**Photophoretic force on an opaque sphere at low pressure: how it responds to a change**

A model copper oxide particle of diameter 3 µm is at rest in nitrogen at 1 Pa and 300 K. A flash of irradiance I = 10⁵ W/m² strikes it from one side for 1 ms. The lit side becomes warmer than the dark side, and molecules leave it with more momentum. How does the resulting force change, in sign and in size, when one of these conditions is altered: the pressure, the diameter, the gas temperature, the kind of gas, the length of the flash, or the one-sidedness of the light?

**Premises and conventions**

The particle is a black sphere of radius a. It absorbs all light that falls on its cross-section πa², in a layer thin compared with a. Its thermal conductivity is assumed to be k_p = 5 W/(m K) and its heat capacity per volume C = 3 × 10⁶ J/(m³ K). Both are held constant. The numerical results therefore belong to this model sphere.

The gas has pressure p and temperature T far from the sphere, and the sphere starts at T. A molecule that strikes a surface element at temperature T_s leaves diffusely, with a Maxwellian distribution at the temperature

T_r = T + b(T_s − T),

where b is the thermal accommodation coefficient, assumed to be 0.8. With an assumed molecular diameter d = 0.4 nm, the mean free path k_B T/(√2 π d² p) is 5.83 mm, more than 1000 times the radius. Incident molecules are therefore taken to arrive with the undisturbed distribution of the gas.

Let μ be the cosine of the angle between the outward normal and the direction toward the light source. The lit hemisphere has μ > 0. A positive force F points away from the source.

**The temperature difference across the sphere**

The absorbed flux is Iμ for μ > 0 and zero for μ < 0. Its average over the sphere is I/4. Its component proportional to μ has the coefficient

(3/2) ∫₀¹ Iμ · μ dμ = I/2.

The average part heats the sphere as a whole, and the part proportional to μ makes one side warmer than the other. Inside the sphere, the steady field belonging to the second part is A(r/a)μ, which satisfies Laplace's equation. If h is the surface loss per area and per kelvin, the balance at r = a reads

k_p A/a + hA = I/2.

Solid conduction dominates when ha/k_p ≪ 1. Then

A = Ia/(2k_p).

For the model sphere A is 15 mK. The loss coefficient h contains radiation, 4σT_s³, and transfer to the gas. With classical rotation, a nitrogen molecule leaving the surface carries a mean energy 3k_B T_r: 2k_B T_r in translation and k_B T_r in rotation. The gas part of h is thus 3b k_B p/√(2πm k_B T), with m the molecular mass. For a bound on all cases below, h is evaluated at the highest pressure and the highest surface temperature considered, and a is taken for the largest sphere. This gives ha/k_p = 3.0 × 10⁻⁵, so the loss term is dropped.

The one-sided pattern needs time to form. Its slowest transient decays as exp(−t/t₁), with t₁ = a²C/(k_p x₁²). Here x₁ = 2.082 is the first positive root of j₁′(x) = 0, and j₁ is the spherical Bessel function of order one. The result is t₁ = 0.312 µs, less than a hundredth of the flash. The flash is quasi-steady in this sense: the temperature difference has settled while the mean temperature still rises.

Without surface losses, the mean rise θ follows from the absorbed power πa²I and the heat capacity (4/3)πa³C:

θ(t) = 3It/(4aC).

At the end of the flash θ is 16.7 K. The average surface temperature exceeds the volume average by a further Ia/(20k_p) = A/10, which is dropped against T. In the longest flash considered below, with the gas loss taken at 10 Pa, the flux lost at the end is 6.2 percent of the average input I/4. The loss is therefore omitted from θ as well.

**From temperature to force**

Incident molecules exert the normal pressure p/2. As many molecules leave as arrive, at the rate p/√(2πm k_B T) per area. The mean normal momentum of a leaving molecule is √(πm k_B T_r/2). The product of the two is (p/2)√(T_r/T), so the total normal pressure is

P(μ) = (p/2)[1 + √(T_r/T)].

The molecular mass has cancelled. Diffuse emission and the isotropic incident gas give no net tangential stress on a sphere at rest.

The surface temperature varies with μ about its mean T + θ. For bA ≪ T + bθ, a variation δT_s changes the pressure by

δP = pb δT_s/{4√[T(T + bθ)]}.

Pressure acts along the inward normal, whose component away from the source is μ. Hence F = 2πa² ∫ P μ dμ, taken from −1 to 1. The part Aμ of δT_s contributes. Higher Legendre patterns are orthogonal to μ and drop out at this order. The integral of μ² is 2/3, so

F = π b a³ p I/{6 k_p √[T(T + bθ)]}.

While bθ ≪ T, this reduces to

F₀ = π b a³ p I/(6 k_p T).

Both expressions are positive: the force points away from the light. For the model sphere F₀ = 9.42 × 10⁻¹⁷ N. The reduced form serves for the comparisons below unless the end of the flash is named.

**Change 1: the pressure rises from 1 Pa to 10 Pa**

*Reasoning.* The temperature difference A is set by conduction inside the solid and does not contain p. More molecules now sample the same difference. The force keeps its sign and grows in proportion to p.

*Calculation.* F₀ increases by the factor 10, to 9.42 × 10⁻¹⁶ N.

The total push from the light responds differently. Absorbed light also delivers its own momentum, at the rate πa²I/c, where c is the speed of light. This force is 2.36 × 10⁻¹⁵ N and does not depend on p. The ratio of the two forces is

F₀/(πa²I/c) = b a p c/(6 k_p T),

which equals 0.0400 at the original pressure. The sum of the two forces consequently rises by a factor of 1.35 when the pressure is raised. They become equal at

p* = 6 k_p T/(b a c) = 25.0 Pa,

where the mean free path is still more than 100 times the radius. The irradiance cancels from p*: a brighter flash strengthens both forces alike.

Pressure p is varied in the figure, which shows F₀, the radiation force πa²I/c and their sum for the model sphere of diameter 3 µm, with T = 300 K and I = 10⁵ W/m² held fixed. At low pressure the sum stays close to the constant radiation force, which is why it responds so weakly there. The rising line of F₀ crosses the level line of the radiation force at p*, and beyond this crossing the gas contributes the larger part.

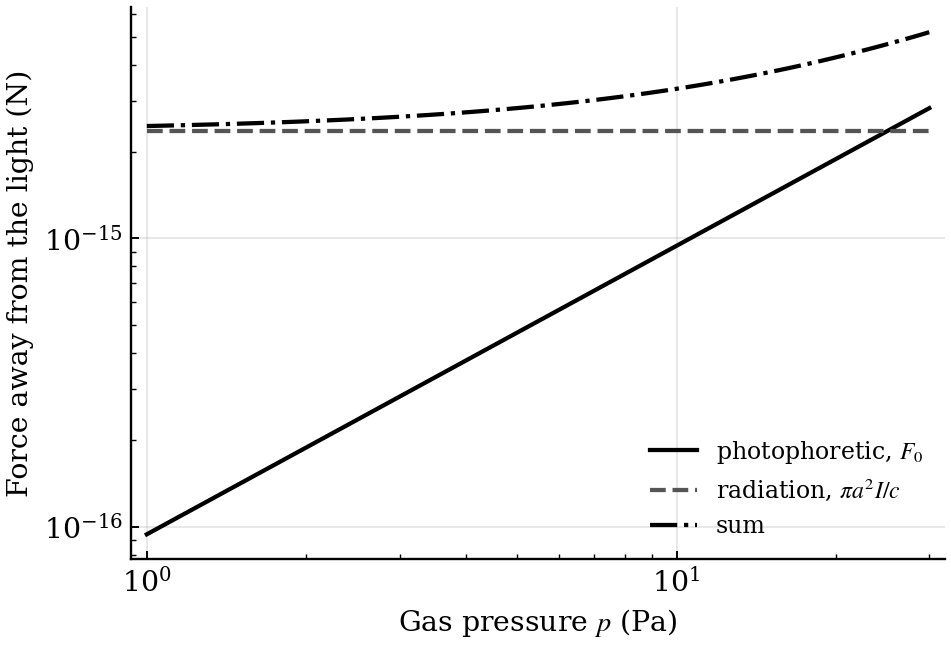

**Change 2: the diameter doubles to 6 µm**

*Reasoning.* Two powers of a come from the area on which the gas presses. The third comes from the longer conduction path, which makes A proportional to a. The force grows as a³, and so does the mass at fixed density. The acceleration due to F₀ should therefore stay the same.

*Calculation.* F₀ increases eightfold, to 7.54 × 10⁻¹⁶ N. With mass density ρ, the acceleration is

F₀/[(4/3)πa³ρ] = b p I/(8 k_p ρ T),

which contains no radius.

At the end of the flash there is a correction. The mean rise θ is proportional to 1/a, so the larger sphere is cooler on average. Since √(T + bθ) stands in the denominator, its force is larger by a factor of 8.09 instead of 8. The acceleration then exceeds that of the smaller sphere by 1.1 percent.

**Change 3: the gas and the sphere start at 400 K**

*Reasoning.* The answer depends on what is held fixed. At fixed pressure, the same temperature difference A is a smaller fraction of T, so the relative difference in molecular momentum shrinks and the force falls as 1/T. In a sealed chamber the number density n is fixed instead, and p = n k_B T rises with T. The two effects should cancel.

*Calculation.* At fixed pressure F₀ is multiplied by 0.750, giving 7.07 × 10⁻¹⁷ N. At fixed density, insertion of p = n k_B T gives

F₀ = π b a³ n k_B I/(6 k_p).

The temperature has disappeared. The pressure in the sealed chamber becomes 1.33 Pa, and F₀ remains 9.42 × 10⁻¹⁷ N. The sign is positive in both cases.

**Change 4: argon replaces nitrogen at the same pressure and temperature**

*Reasoning.* An argon atom is heavier than a nitrogen molecule, and at a given temperature its mean momentum is greater in proportion to √m. The rate at which atoms strike the surface is lower in proportion to 1/√m. The momentum transferred per time should stay the same.

*Calculation.* The formula for F₀ contains no molecular mass and no internal energy of the molecule. With the same assumed b and d, the change in F₀ is zero.

The heat loss to the gas does change. A leaving argon atom carries 2k_B T_r instead of 3k_B T_r. With masses of 39.9 amu and 28.0 amu, the gas part of h is multiplied by

(2/3)√(m_N₂/m_Ar) = 0.558.

This factor acts on a loss that has been dropped against solid conduction, so it does not enter F₀. A different accommodation coefficient would enter: F₀ is proportional to b.

**Change 5: the flash lasts 5 ms instead of 1 ms**

*Reasoning.* At fixed irradiance the temperature difference A has already settled, so more time does not increase it. The mean temperature continues to rise. Because the outgoing pressure varies as √T_r, its slope decreases as T_r increases, and the same A produces a smaller pressure difference. The force at the end should be weaker but still directed away from the light. The total impulse should grow by less than the ratio of the durations.

*Calculation.* The mean rise at the end becomes 83.3 K. Relative to the end of the shorter flash, the force is multiplied by

√[(T + bθ_short)/(T + bθ_long)] = 0.924.

The impulse during a flash of duration t_f is the time integral of F. With the short initial transient omitted, the integration gives

J = [4π a⁴ p C/(9k_p)] {√[1 + bθ(t_f)/T] − 1}.

It rises from 9.32 × 10⁻²⁰ N s to 4.48 × 10⁻¹⁹ N s, a factor of 4.80, while the duration rises by a factor of 5.

The expression for J also settles a related case. Since θ(t_f) = 3It_f/(4aC), irradiance and duration enter J through their product. If the longer flash delivers the original energy per area, I is reduced by the same factor by which t_f is increased. The force is then weaker throughout, but the impulse is unchanged within these premises.

**Change 6: a second beam arrives from the opposite side with the fraction f = 0.5 of the irradiance**

*Reasoning.* The two beams are taken as mutually incoherent, so their absorbed fluxes add. The second beam warms the formerly dark side. It adds to the mean heating but subtracts from the temperature difference. The force should fall, and it should vanish when the beams are equal.

*Calculation.* The coefficient of μ in the absorbed flux becomes (1 − f)I/2, while the average becomes (1 + f)I/4. Hence

F = (1 − f) π b a³ p I/{6 k_p √[T(T + b(1 + f)θ)]},

where θ is the mean rise caused by the first beam alone. Early in the flash the force is multiplied by 1 − f = 0.500. At the end it is multiplied by 0.495, because the additional mean heating lowers it further. For f = 1 the force is zero although the sphere is heated twice as fast. For f > 1 the sign reverses, and the force points away from the stronger beam.

**What decides the response**

Two questions decide how the pressure difference across the sphere responds; the force also depends on the area. Does the change alter the temperature difference A = Ia/(2k_p)? Does it alter the pressure difference that the gas produces from A? Diameter and a second beam act on A. Pressure, gas temperature and mean heating act on the conversion from A to pressure, and the diameter also sets the area on which that pressure acts. Molecular mass acts on neither.